\section*{Nos\'e--Hoover dynamics of a steadily heated liquid: limits and scaling}

\textbf{Data and conventions.} A classical liquid of $N$ atoms of mass $m$ in a fixed box has $g=3N$ unconstrained coordinates $q_i$ with momenta $p_i$. Its energy is $H=\mathcal K+U(q)$ with $\mathcal K=\sum_i p_i^2/2m$, and the forces are $F_i=-\partial U/\partial q_i$. The target temperature is $T$, Boltzmann's constant is $k$, and $Q>0$ is the thermostat mass. A dot means $d/dt$, an overbar the time average over $[0,t]$, and $\Delta$ the change over that interval.

The numbers refer to a model of liquid tin with $N=$ 1000, $m=$ 118.71 amu, $T=$ 600 K and time step $h=$ 5 fs. Its other parameters are assumed, so the numerical results belong to the model.

\subsection*{Question 1. Derive the equations of motion and their conserved energy.}

Nos\'e's Hamiltonian, with virtual momenta $\tilde p_i$ and an extra coordinate $s>0$ of momentum $p_s$, is
\begin{equation}
H_N=\sum_i\frac{\tilde p_i^2}{2ms^2}+U(q)+\frac{p_s^2}{2Q}+gkT\ln s .
\end{equation}
Hamilton's equations in the virtual time $\tilde t$ read
\begin{equation}
\frac{dq_i}{d\tilde t}=\frac{\tilde p_i}{ms^2},\quad
\frac{d\tilde p_i}{d\tilde t}=F_i,\quad
\frac{ds}{d\tilde t}=\frac{p_s}{Q},\quad
\frac{dp_s}{d\tilde t}=\sum_i\frac{\tilde p_i^2}{ms^3}-\frac{gkT}{s}.
\end{equation}
Set $p_i=\tilde p_i/s$, $dt=d\tilde t/s$, $\xi=p_s/Q$ and $\eta=\ln s$. Since $d/dt=s\,d/d\tilde t$,
\begin{equation}\label{nh}
\dot q_i=\frac{p_i}{m},\qquad \dot p_i=F_i-\xi p_i,\qquad
\dot\xi=\frac{2\mathcal K-gkT}{Q},\qquad \dot\eta=\xi .
\end{equation}
In these variables $H_N$ becomes
\begin{equation}\label{energy}
\mathcal E=H+\tfrac12Q\xi^2+gkT\eta .
\end{equation}
Its three terms change at the rates $-2\mathcal K\xi$, $\xi(2\mathcal K-gkT)$ and $gkT\xi$. These sum to zero, so $\mathcal E$ is conserved.

\subsection*{Question 2. Add steady numerical heating and find the long-time averages.}

Model the numerical error as an extra force on each coordinate, constant during a step and independent of the state, with zero mean and variance $f^2$. Its impulse $\delta p$ changes $p_i^2/2m$ by $(p_i\,\delta p+\delta p^2/2)/m$, whose mean is $f^2h^2/2m$. The mean power is therefore
\begin{equation}\label{power}
P=\frac{gf^2h}{2m}.
\end{equation}
From here on, represent the error by a term in $\dot p_i$ that does work at the constant rate $P$. Then $\dot H=P-2\mathcal K\xi$, the equations for $\xi$ and $\eta$ are unchanged, and $\dot{\mathcal E}=P$. Define
\begin{equation}\label{scales}
y=\frac{2\mathcal K}{gkT},\qquad \tau=\sqrt{\frac{Q}{gkT}},\qquad
\xi_*=\frac{P}{gkT}=\frac{f^2h}{2mkT}.
\end{equation}
Integrating the equation for $\xi$, and using $\Delta\mathcal E=Pt$ with $\Delta\eta=\bar\xi t$, gives
\begin{equation}\label{averages}
\bar y=1+\frac{\tau^2\Delta\xi}{t},\qquad
\bar\xi=\xi_*-\frac{\Delta(H+Q\xi^2/2)}{gkT\,t}.
\end{equation}
If $\xi$ is bounded, $\overline{2\mathcal K}\to gkT$ as $t\to\infty$, for any $Q$ and $P$, with a correction of order $1/t$. If $H$ is bounded too, $\bar\xi\to\xi_*$. The heating thus leaves the limiting kinetic temperature at $T$ and appears as a mean friction and a drift of $\mathcal E$.

\subsection*{Question 3. Close the equations and identify the dimensionless groups.}

Take a two-reservoir model without fluctuations. The potential energy has a temperature $wT$ and a constant heat capacity $agk/2$ with $a>0$, and $w$ relaxes towards $y$ with a time constant $t_r$. Then $H=gkT(y+aw)/2$ plus a constant. Write $b=1+a$.

The dimension of $Q$ is energy times time squared, and that of $P$ is energy over time. Dividing both by $gkT$ leaves three times, $\tau$, $1/\xi_*$ and $t_r$, and hence two ratios besides $a$:
\begin{equation}
r=\frac{t_r}{\tau},\qquad \epsilon=\xi_*\tau .
\end{equation}
With $x=\xi\tau$ and a prime for $d/d(t/\tau)$,
\begin{equation}\label{model}
y'+aw'=2(\epsilon-xy),\qquad rw'=y-w,\qquad x'=y-1 .
\end{equation}
The size $g$ has dropped out. By \eqref{scales}, $\xi_*$ is independent of $g$, so systems of different size respond alike if $Q\propto g$.

The steady state is $y=w=1$, $x=\epsilon$. Small deviations proportional to $e^{\Lambda t/\tau}$ obey $\delta w=\delta y/(1+r\Lambda)$ and $\delta x=\delta y/\Lambda$. The first of equations \eqref{model} then gives
\begin{equation}\label{disp}
\Lambda^2\left(1+\frac{a}{1+r\Lambda}\right)+2\epsilon\Lambda+2=0,
\end{equation}
or, cleared of fractions,
\begin{equation}\label{cubic}
r\Lambda^3+(b+2\epsilon r)\Lambda^2+2(\epsilon+r)\Lambda+2=0 .
\end{equation}
For $r>0$ and $\epsilon\ge0$ all coefficients are positive, and $(b+2\epsilon r)(\epsilon+r)>r$ because $b>1$. By the Routh--Hurwitz criterion the steady state is linearly stable. Write a complex pair of roots as $\Lambda=(-\gamma\pm i\omega)\tau$, with decay rate $\gamma$ and angular frequency $\omega$.

\subsection*{Question 4. Find the limits of a light and a heavy thermostat for $\epsilon\ll1$.}

\emph{Light thermostat, $r\gg1$ at fixed $a$.} To first order in $1/r$, equation \eqref{disp} is $\Lambda^2+(a/r+2\epsilon)\Lambda+2=0$. The unperturbed roots $\pm i\sqrt2$ shift by $-(a/2r+\epsilon)$, so
\begin{equation}\label{light}
\omega\simeq\frac{\sqrt2}{\tau},\qquad \gamma\simeq\frac{a}{2t_r}+\xi_* .
\end{equation}
Here $|\delta w|\ll|\delta y|$: the kinetic reservoir oscillates and loses amplitude to a nearly static potential reservoir.

\emph{Heavy thermostat, $r\ll1$.} To first order in $r$, equation \eqref{disp} is $b\Lambda^2-ar\Lambda^3+2\epsilon\Lambda+2=0$. Insert $\Lambda=i\Omega+\delta\Lambda$ with $\Omega=\sqrt{2/b}$. The first-order terms give $2b\,\delta\Lambda+ar\Omega^2+2\epsilon=0$, so
\begin{equation}\label{heavy}
\omega\simeq\frac{\Omega}{\tau},\qquad \gamma\simeq\frac{a\,t_r}{b^2\tau^2}+\frac{\xi_*}{b}.
\end{equation}
Both reservoirs now move together, which lowers $\omega\tau$ by the factor $\sqrt b$.

Equation \eqref{disp} is unchanged when $\Lambda$, $r$ and $\epsilon$ all change sign. Hence $\gamma\tau$ is odd and $\omega\tau$ even in the small parameters, and the relative corrections to \eqref{light} and \eqref{heavy} are of second order.

As $a\to0$ both limits give $\gamma=\xi_*$, so without heating the oscillation is undamped. For $a\gg1$, equation \eqref{heavy} gives $\omega\simeq\sqrt{2/a}/\tau$ and $\gamma\simeq(t_r/\tau^2+\xi_*)/a$, with relative corrections of order $1/a$.

\emph{Crossovers.} The exchange terms of \eqref{light} and \eqref{heavy}, those containing $t_r$, are equal at $\tau_1$. The two terms of $\gamma$ in \eqref{heavy} are equal at $\tau_2$:
\begin{equation}
\tau_1=\frac{\sqrt2\,t_r}{b},\qquad \tau_2=\sqrt{\frac{a\,t_r}{b\,\xi_*}} .
\end{equation}
Beyond $\tau_2$ the mean friction caused by the heating supplies most of the damping.

\subsection*{Question 5. Extend the heavy limit to strong heating.}

Let $r\ll1$, $\epsilon r=\xi_*t_r\ll1$ and $\tau\gg\tau_2$, with $\epsilon$ otherwise arbitrary. The last condition means $ar/b\ll\epsilon$, so the exchange term of \eqref{heavy} is small beside the heating term. Dropping $r\Lambda$ in \eqref{disp} gives
\begin{equation}
\Lambda_\pm=\frac{-\epsilon\pm\sqrt{\epsilon^2-2b}}{b}.
\end{equation}
These roots satisfy $|\Lambda_\pm|\le\max(\Omega,2\epsilon/b)$, so the premises ensure $|r\Lambda_\pm|\ll1$. For $\epsilon^2<2b$ the decay rate is $\xi_*/b$ and $\omega\tau=\Omega\sqrt{1-\epsilon^2/2b}$. The oscillation ends at critical damping, where $\tau$ equals
\begin{equation}
\tau_3=\frac{\sqrt{2b}}{\xi_*}.
\end{equation}
For $\epsilon^2\gg2b$, expanding the square root gives
\begin{equation}
\Lambda_+\simeq-\frac1\epsilon\left(1+\frac{b}{2\epsilon^2}\right),\qquad
\Lambda_-\simeq-\frac{2\epsilon}{b}+\frac1\epsilon .
\end{equation}
For $a$ of order one and $\xi_*t_r\ll1$, the crossovers are ordered as $\tau_1\ll\tau_2\ll\tau_3$. The decay time of the oscillation, continued by that of the slow root $\Lambda_+$, has four regimes:
\begin{equation}
t_{\mathrm{dec}}\simeq
\begin{cases}
2t_r/a, & \tau\ll\tau_1,\\
b^2\tau^2/(a\,t_r), & \tau_1\ll\tau\ll\tau_2,\\
b/\xi_*, & \tau_2\ll\tau<\tau_3,\\
\xi_*\tau^2, & \tau\gg\tau_3 .
\end{cases}
\end{equation}
It is independent of $Q$ in the first and third regimes and proportional to $Q$ in the second and fourth.

\subsection*{Question 6. Find the temperature overshoot when the heating is switched on.}

Take $r=0$, so that $w=y$, and start from $y=1$, $x=0$. Put $x=\epsilon X$, $\phi=\Omega t/\tau$ and $\mu=\epsilon\Omega=2\tau/\tau_3$. With subscripts for derivatives, the nonlinear equations \eqref{model} reduce to
\begin{equation}\label{start}
X_{\phi\phi}+X=1-\mu XX_\phi,\qquad y-1=\mu X_\phi,\qquad X(0)=X_\phi(0)=0 .
\end{equation}

\emph{Small $\mu$.} Expand $X=X_0+\mu X_1+\dots$ with $X_0=1-\cos\phi$. The next order is an oscillator driven by $-(1-\cos\phi)\sin\phi$ and starting from rest:
\begin{equation}
X_1=\tfrac12\phi\cos\phi-\tfrac16\sin\phi-\tfrac16\sin2\phi .
\end{equation}
The first maximum of $y$ lies at $\phi=\pi/2+O(\mu)$, and this displacement affects $X_\phi$ at order $\mu^2$. Evaluating at $\pi/2$ gives
\begin{equation}\label{over}
y_{\max}-1=\mu\left[1-\left(\frac\pi4-\frac13\right)\mu+O(\mu^2)\right].
\end{equation}

\emph{Large $\mu$.} Substituting $\phi=\mu^{-1/3}z$ and $X=\mu^{-2/3}Y$ in \eqref{start} gives $Y_{zz}+YY_z+\mu^{-2/3}Y=1$. At leading order one integration yields $Y_z+Y^2/2=z$. With $Y=2\psi_z/\psi$ this becomes the Airy-type equation $\psi_{zz}=z\psi/2$, with $\psi(0)=1$ and $\psi_z(0)=0$. Its power series locates the first maximum of $Y_z$, where $YY_z=1$, at $z=$ 1.50, with height $A=$ 1.03. Thus
\begin{equation}
y_{\max}-1=A\mu^{2/3}\left[1+O(\mu^{-2/3})\right].
\end{equation}
The leading forms meet at $\mu=A^3=$ 1.10. The overshoot therefore changes from growth as $PQ^{1/2}$ to growth as $P^{2/3}Q^{1/3}$ when $\tau$ is of order $\tau_3$.

\subsection*{Question 7. Find the scaling with system size, averaging time and time step.}

\emph{Size.} Return to \eqref{nh} with $P=0$. The flow in $(q,p,\xi)$ has divergence $-g\xi$. By conservation of \eqref{energy}, the density
\begin{equation}
\rho\propto\exp\left[-\frac{H+Q\xi^2/2}{kT}\right]
\end{equation}
obeys $\dot\rho=g\xi\rho$ along trajectories, so it is a stationary solution of the continuity equation. Take it to be normalisable and draw the initial states from it. Then $\xi$ is Gaussian and $gy$ is a sum of $g$ squared standard Gaussian variables, so the standard deviations are
\begin{equation}
\sigma_\xi=\frac{1}{\tau\sqrt g},\qquad \sigma_y=\sqrt{\frac2g}.
\end{equation}
The mean friction of the heated system, measured against this unheated width, is $\xi_*/\sigma_\xi=\epsilon\sqrt g$. It exceeds the width when $\tau$ is larger than $\tau_g=1/(\xi_*\sqrt g)$.

\emph{Averaging time.} In the same ensemble the triangle inequality limits the root mean square of $\Delta\xi$ to $2\sigma_\xi$. Equation \eqref{averages} gives
\begin{equation}\label{bound}
(\bar y-1)_{\mathrm{rms}}\le\frac{2\tau}{t\sqrt g}.
\end{equation}
As $t\to0$ the left side tends to $\sigma_y$, and the bound falls below that value at $t=\sqrt2\,\tau$.

\emph{Time step.} For $r\to\infty$ and $\epsilon=0$ the linearised model is $\delta y'=-2x$, $x'=\delta y$. Advance $x$ by half a step, $\delta y$ by a full step and $x$ by half a step again. The resulting matrix has determinant 1 and trace $2-2h^2/\tau^2$. Its eigenvalues are $e^{\pm i\omega_hh}$ with
\begin{equation}
\omega_h=\frac2h\arcsin\frac{h}{\sqrt2\,\tau}
=\frac{\sqrt2}{\tau}\left(1+\frac{h^2}{12\tau^2}+\dots\right).
\end{equation}
For $\tau$ below $\tau_h=h/\sqrt2$ the trace is less than $-2$, and the scheme is unstable.

\subsection*{Question 8. Evaluate the results for the tin model.}

Assume a force error $f=$ 20 meV/\AA, a heat-capacity ratio $a=$ 1 and an exchange time $t_r=$ 0.1 ps. Equations \eqref{power} and \eqref{scales} give $P=$ 0.244 eV/ps and $\xi_*=$ 1.57 ns$^{-1}$. Without the thermostat, the weighted temperature $T(y+aw)/b$ would rise at $2\xi_*T/b=$ 0.943 K/ps.

In increasing order the crossovers are $\tau_h=$ 3.54 fs, $\tau_1=$ 70.7 fs, $\tau_2=$ 5.64 ps, $\tau_g=$ 11.6 ps and $\tau_3=$ 1.27 ns.

For the table, find the real root $\Lambda_3$ of \eqref{cubic} numerically. The sum and product of the roots then give $2\gamma\tau=b/r+2\epsilon+\Lambda_3$ and $(\omega^2+\gamma^2)\tau^2=-2/(r\Lambda_3)$.

\begin{center}
\begin{tabular}{cccc}
$\tau$ (ps) & $2\pi/\omega$ (ps) & $1/\gamma$ (ps) & $1/\gamma$ from \eqref{heavy} (ps)\\ \hline
0.02 & 0.0900 & 0.204 & 0.0160\\
0.1 & 0.563 & 0.438 & 0.400\\
1 & 6.28 & 38.8 & 38.8\\
10 & 62.8 & 965 & 965\\
100 & 630 & 1270 & 1270
\end{tabular}
\end{center}

The light limit \eqref{light} gives $1/\gamma=$ 0.200 ps, within 3 percent of the first row. The heavy limit reproduces the last three rows within 1 percent. The two terms of \eqref{over} give an overshoot of 9.36 K at $\tau=$ 10 ps and of 88 K at $\tau=$ 100 ps.

The decay time $t_{\mathrm{dec}}$ from the cubic \eqref{cubic} is plotted against $\tau$ for $a=$ 1, $t_r=$ 0.1 ps and $\xi_*=$ 1.57 ns$^{-1}$, together with the light limit \eqref{light}, the heavy limit \eqref{heavy} and the strong-heating result from $\Lambda_+$. It leaves the light-limit plateau near $\tau_1=$ 70.7 fs, grows as $\tau^2$, and levels off at $b/\xi_*=$ 1.27 ns beyond $\tau_2=$ 5.64 ps. At $\tau_3=$ 1.27 ns the oscillation ends, and the decay time rises again towards $\xi_*\tau^2$, which of the three approximations only the strong-heating result follows.

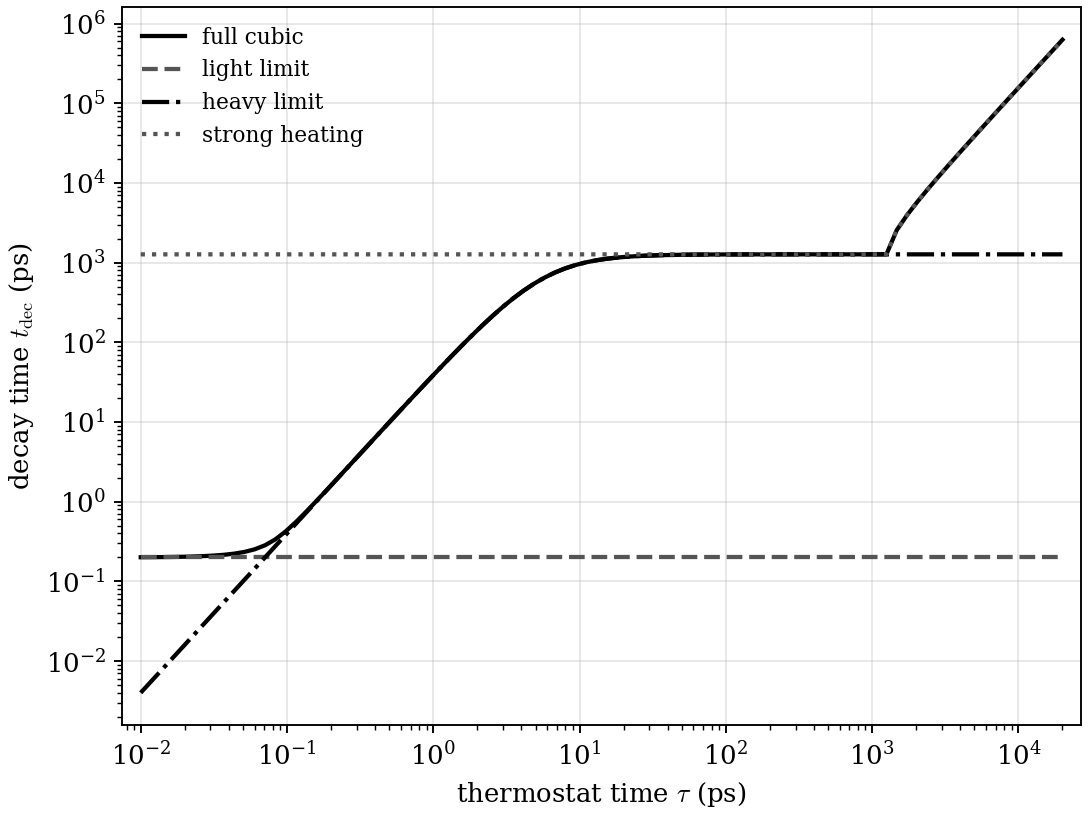

The choice $\tau=$ 1 ps corresponds to $Q=$ 155 eV\,ps$^2$. Without heating, the kinetic temperature then fluctuates by $T\sigma_y=$ 15.5 K, and \eqref{bound} limits the root-mean-square error of its average over 100 ps to 0.219 K. With heating, the mean friction is 0.086 times $\sigma_\xi$ and the limiting kinetic temperature is still $T$, while $\mathcal E$ rises by 0.244 eV per atom in each nanosecond.